WHEN A SMOOTH PROFILE UNDER ION EROSION FIRST FORMS AN EDGE

RESULT

A surface of height h(x,t) is eroded by a vertical ion beam according to

  h_t = −c Y(p),  p = h_x,  c = J/n.

Subscripts x and t denote partial derivatives. J is the ion flux through a horizontal plane, n is the number of atoms per volume of the solid, and Y is the number of atoms removed per ion. The initial height is h0(x) and the initial slope is p0(x) = h0'(x). A prime on Y means d/dp; a prime on h0 or p0 means d/dx. Define

  K(x) = −c Y''(p0(x)) p0'(x).

If K is positive somewhere, the profile stays smooth until

  t_b = 1 / max K.

At t_b the curvature becomes infinite. For a nondegenerate maximum of K, a jump of slope, which is the edge, opens from zero size immediately afterwards. If K is nowhere positive, no edge forms at any time.

1. PREMISES

(a) The profile is uniform along y, and the surface is a single-valued graph z = h(x,t) with z pointing up, out of the solid.

(b) The beam is uniform and travels along −z. It therefore reaches every point of the graph without shadowing.

(c) The yield depends on the local slope alone. Redeposition, secondary impacts of reflected ions, surface diffusion and viscous flow are left out of the model.

(d) The solid is homogeneous, with constant n.

(e) Y(p) and h0(x) have continuous derivatives of every order that is used. The initial slope p0 is bounded, and p0'(x) → 0 as |x| → ∞.

Premise (e) bounds Y'' on the range of initial slopes, so K(x) → 0 far away. If K is positive somewhere, it therefore attains its maximum at a finite position.

2. THE EROSION EQUATION

Take a strip of the surface whose horizontal width is dx, and consider unit length along y. In a time dt it receives J dx dt ions, whatever its tilt, because the beam is vertical. These ions remove Y(p) J dx dt atoms, which occupy the volume Y(p) J dx dt / n.

The same volume equals the lowering of the surface times the width, −h_t dt dx. Equating the two gives

  h_t = −(J/n) Y(p) = −c Y(p).

No extra cosine appears, since J is counted through a horizontal plane and h_t is a vertical velocity.

Yields are also written as functions of the angle of incidence θ, measured from the surface normal. With signed θ, p = tan θ and d/dp = cos²θ d/dθ. Applying this operator twice gives

  Y'' = cos⁴θ d²Y/dθ² − 2 sin θ cos³θ dY/dθ.

This is the quantity that enters K; the second angular derivative alone does not suffice.

3. SLOPES TRAVEL ALONG STRAIGHT LINES

Suppose that h has continuous second derivatives up to some time. Differentiate the erosion equation with respect to x and use h_tx = h_xt = p_t:

  p_t + c Y'(p) p_x = 0.

Follow a point X(t) that starts at x = s and moves with dX/dt = c Y'(p(X,t)). Along its path

  dp/dt = p_t + p_x dX/dt = p_t + c Y'(p) p_x = 0.

The slope on the path keeps its initial value p0(s). The velocity c Y'(p0(s)) is then constant too, so the path is the straight line

  X(s,t) = s + c t Y'(p0(s)).

Such a path is called a characteristic. It is the track of a given slope and not the track of an atom.

The height along it changes at the rate

  dh/dt = h_t + h_x dX/dt = −c Y(p) + c p Y'(p).

The right-hand side is constant on the path, hence

  H(s,t) = h0(s) + c t [p Y'(p) − Y(p)],  with p = p0(s).

Every solution with continuous second derivatives must have this form.

4. SMOOTHNESS UP TO t_b

Neighbouring characteristics that start a distance ds apart are separated at time t by (∂X/∂s) ds. The chain rule gives

  ∂X/∂s = 1 + c t Y''(p0(s)) p0'(s) = 1 − t K(s).

Case 1: K is positive somewhere. For 0 ≤ t < t_b,

  ∂X/∂s ≥ 1 − t/t_b > 0.

This bound is independent of s. The map s → X is therefore strictly increasing and covers the whole x axis, so exactly one characteristic arrives at each position, and the inverse map s(x,t) is smooth.

It remains to check that h(x,t) = H(s(x,t),t) solves the equation. Differentiate H at fixed t:

  ∂H/∂s = p0 + c t p0 Y''(p0) p0' = p0 ∂X/∂s.

The terms c t Y'(p0) p0' have cancelled. Dividing by ∂X/∂s gives h_x = p0(s), as required. Next, differentiate H at fixed s:

  ∂H/∂t = h_t + h_x ∂X/∂t.

Therefore

  h_t = c [p Y' − Y] − p c Y' = −c Y(p).

The constructed surface is a smooth solution for all t < t_b.

Case 2: K is nowhere positive. Then ∂X/∂s ≥ 1 at all times. The same construction works for every t ≥ 0, and no edge forms.

5. WHY SMOOTHNESS ENDS AT t_b

Let s* be a position where K attains its positive maximum K* = 1/t_b. The slope on a characteristic obeys

  p(X(s,t),t) = p0(s).

Differentiating with respect to s gives the curvature measure

  h_xx = p_x = p0'(s) / [1 − t K(s)].

Because K(s*) is positive, p0'(s*) is not zero. On the characteristic from s*,

  h_xx = p0'(s*) / (1 − t/t_b),

which diverges as t → t_b. No solution with continuous second derivatives can therefore extend to t_b.

The slope itself can still be continuous at that instant. If K equals K* at isolated points only, ∂X/∂s at t_b is positive except at those points. The map s → X is then still strictly increasing and has a continuous inverse. At t_b the profile thus has infinite curvature but no finite jump of slope. The next section shows that the jump opens at once.

6. THE EDGE OPENS IMMEDIATELY AFTER t_b

Two further premises are used here. First, K has finitely many maximisers, each of them nondegenerate. With ξ = s − s*, this means

  K(s) = K* [1 − βξ²/2 + O(ξ³)],  β = −K''(s*)/K* > 0.

Second, the surface remains a continuous single-valued graph assembled from pieces delivered by characteristics.

Write t = t_b (1 + ε) with small ε > 0. To leading order in the region where ξ is of order √ε,

  ∂X/∂ξ = 1 − (1 + ε)(1 − βξ²/2) ≈ −ε + βξ²/2.

Integrate from ξ = 0, and let X_c be the position reached by the characteristic from s*:

  X − X_c ≈ −εξ + βξ³/6.

The derivative is negative for |ξ| < √(2ε/β). The map has folded, and three characteristics reach each position inside the fold. Call the three branches L, M and R, in order of increasing ξ.

Which branch is the surface? Since p0'(s*) ≠ 0, slope varies monotonically with ξ near s*, so the difference of slopes between any two branches has a fixed sign.

– L and M join at the right end of the fold. Their height difference is monotonic in x, so they meet nowhere else. M does not continue to the right of that end.

– A continuous graph that arrives from the left on L therefore cannot continue through M. It must pass directly from L to R, at a position where their heights agree.

– The height difference between L and R is also monotonic, so there is at most one such position.

To locate it, use dH = p dX at fixed time, with p ≈ p* + p0'(s*) ξ and p* = p0(s*). Consider the two values

  ξ = ±ξ_e,  ξ_e = √(6ε/β).

Both give X = X_c, because βξ_e²/6 = ε. Their height difference is

  ∫ [p* + p0'(s*) ξ] (−ε + βξ²/2) dξ, taken from −ξ_e to ξ_e.

The p* part is p* times the difference of the two end positions, which is zero. The other part has an odd integrand and also vanishes. The heights agree, so this is the crossing.

The omitted terms do not remove the crossing. Set ξ = √ε η. The leading position and height differences then scale as ε^(3/2) and ε², after the common tilt p* is subtracted from the height, and the corrections to each are smaller by a factor of order √ε. The two branches cross at different slopes, with ∂X/∂ξ ≈ 2ε ≠ 0 on both. The implicit function theorem then gives a nearby crossing for every sufficiently small ε > 0.

The slope to the right of the edge minus the slope to the left is, to leading order,

  Δp = 2 p0'(s*) √(6ε/β).

It is nonzero for ε > 0 and tends to zero as ε → 0. This identifies t_b as the time at which the edge is born.

7. READING THE SIGN

K is positive where Y'' and p0' have opposite signs.

– If Y'' > 0, an edge starts from a part of the profile with h0'' < 0, such as the rounded shoulder of a pit. The jump Δp is negative, so the edge points up, out of the solid.

– If Y'' < 0, an edge starts from a part with h0'' > 0, and it points down, into the solid.

For a pit with flat surroundings, p0 tends to zero on both sides. The integral of p0' over all x is then zero, so a pit that is not flat has regions with p0' > 0 and regions with p0' < 0. If Y'' has one fixed nonzero sign over the range of initial slopes, K is positive somewhere and an edge must form.

8. CLOSED FORM FOR A SHALLOW GAUSSIAN PIT

Take the initial profile

  h0(x) = −d exp(−x²/2w²),

with depth d and width parameter w. Its slope is

  p0(x) = (d x/w²) exp(−x²/2w²),

and its largest magnitude, reached at x = ±w, is (d/w) e^(−1/2). Slopes are carried unchanged along characteristics, so the yield is needed only in this range up to t_b. There, use the model law

  Y(p) = Y0 (1 + a p²),  a > 0,

for which Y'' = 2aY0. Differentiating the slope gives

  p0'(x) = (d/w²)(1 − x²/w²) exp(−x²/2w²),

  p0''(x) = (d x/w⁴)(x²/w² − 3) exp(−x²/2w²).

For x > 0, p0' falls until x = √3 w and rises afterwards. It is an even function, so its minimum lies at x = ±√3 w and equals −2(d/w²) e^(−3/2). Hence

  max K = 2acY0 · 2(d/w²) e^(−3/2),

  t_b = w² e^(3/2) / (4acY0 d).

The slope at the right-hand starting point is p* = √3 (d/w) e^(−3/2). Its characteristic moves by

  2acY0 p* t_b = (√3/2) w.

By symmetry, two edges are born together, at

  x = ±(√3 + √3/2) w = ±(3√3/2) w.

For this pit β = 3/w², so the slope jump just after birth has the leading-order magnitude

  |Δp| = 4√2 e^(−3/2) (d/w) √(t/t_b − 1).

The ion fluence at the birth of the edges is

  J t_b = n w² e^(3/2) / (4aY0 d).

It does not depend on the flux. Doubling J halves the waiting time, while doubling w at fixed d quadruples it.

9. NUMERICAL ILLUSTRATION: A PIT IN A MODEL FUSED-SILICA LAYER UNDER Ar⁺

Consider a silica layer 3000 nm thick on a wafer, with a trench-shaped pit of depth d = 50 nm and width parameter w = 200 nm. A vertical beam of singly charged Ar⁺ ions has a current density of 0.5 mA/cm².

The material parameters are assumed for the model: n = 7 × 10²² atoms per cm³, Y0 = 1.2 atoms per ion, and a = 0.8. The results below therefore belong to this model layer.

Step 1. Each ion carries one elementary charge e, so the flux is

  J = j/e = 3.12 × 10¹⁵ ions per cm² and second.

Step 2. The conversion factor and the erosion rate of a flat surface are

  c = J/n = 0.446 nm/s,  cY0 = 0.535 nm/s.

Step 3. The largest initial slope is

  (d/w) e^(−1/2) = 0.152.

Step 4. The edges are born at

  t_b = w² e^(3/2) / (4acY0 d) = 2090 s,

or 34.9 min.

Step 5. Their positions are

  x = ±(3√3/2) w = ±520 nm,

and the accumulated fluence is 6.54 × 10¹⁸ ions per cm².

The plot below shows the position X(s,t) reached by the characteristic from s, at four times, for the right half of this pit with d = 50 nm and w = 200 nm. The curve for t_b is level at s = √3 w = 346 nm, where neighbouring characteristics run together at X = 520 nm and the edge is born. At 3t_b/2 the curve has folded, and three characteristics reach each position inside the fold.

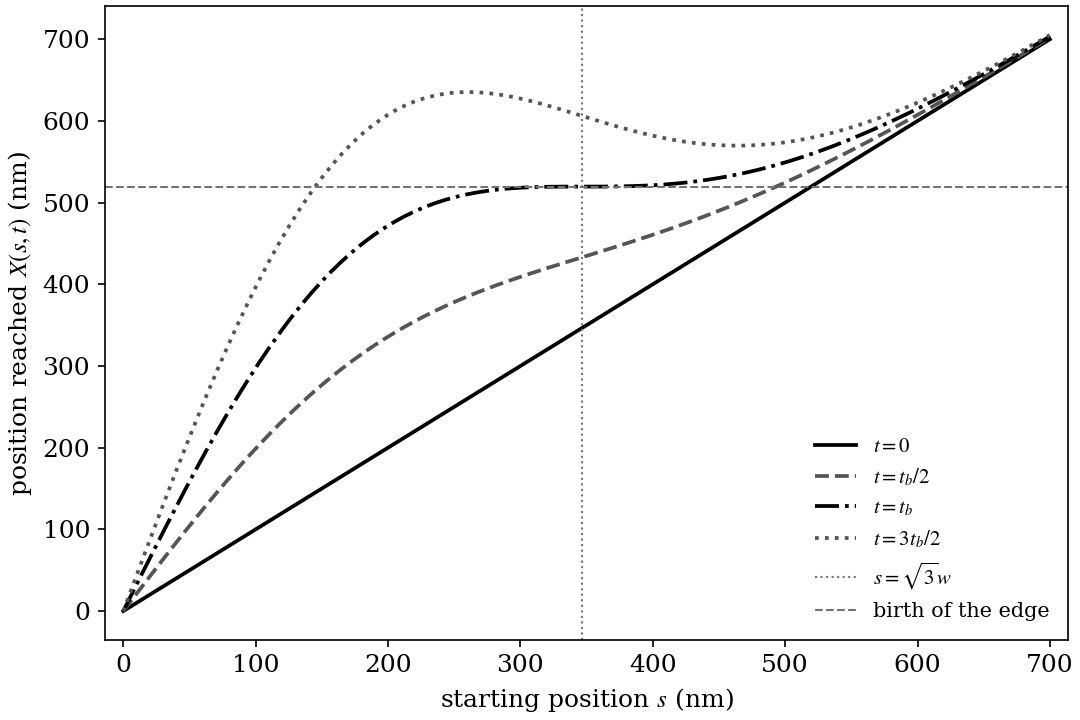

Step 6. By then the flat surroundings have been lowered by cY0 t_b = 1120 nm. The bottom of the pit has slope zero and recedes at the same rate, so it lies 1170 nm below the original flat surface. This is less than the layer thickness, so both edges form before the beam reaches the wafer beneath.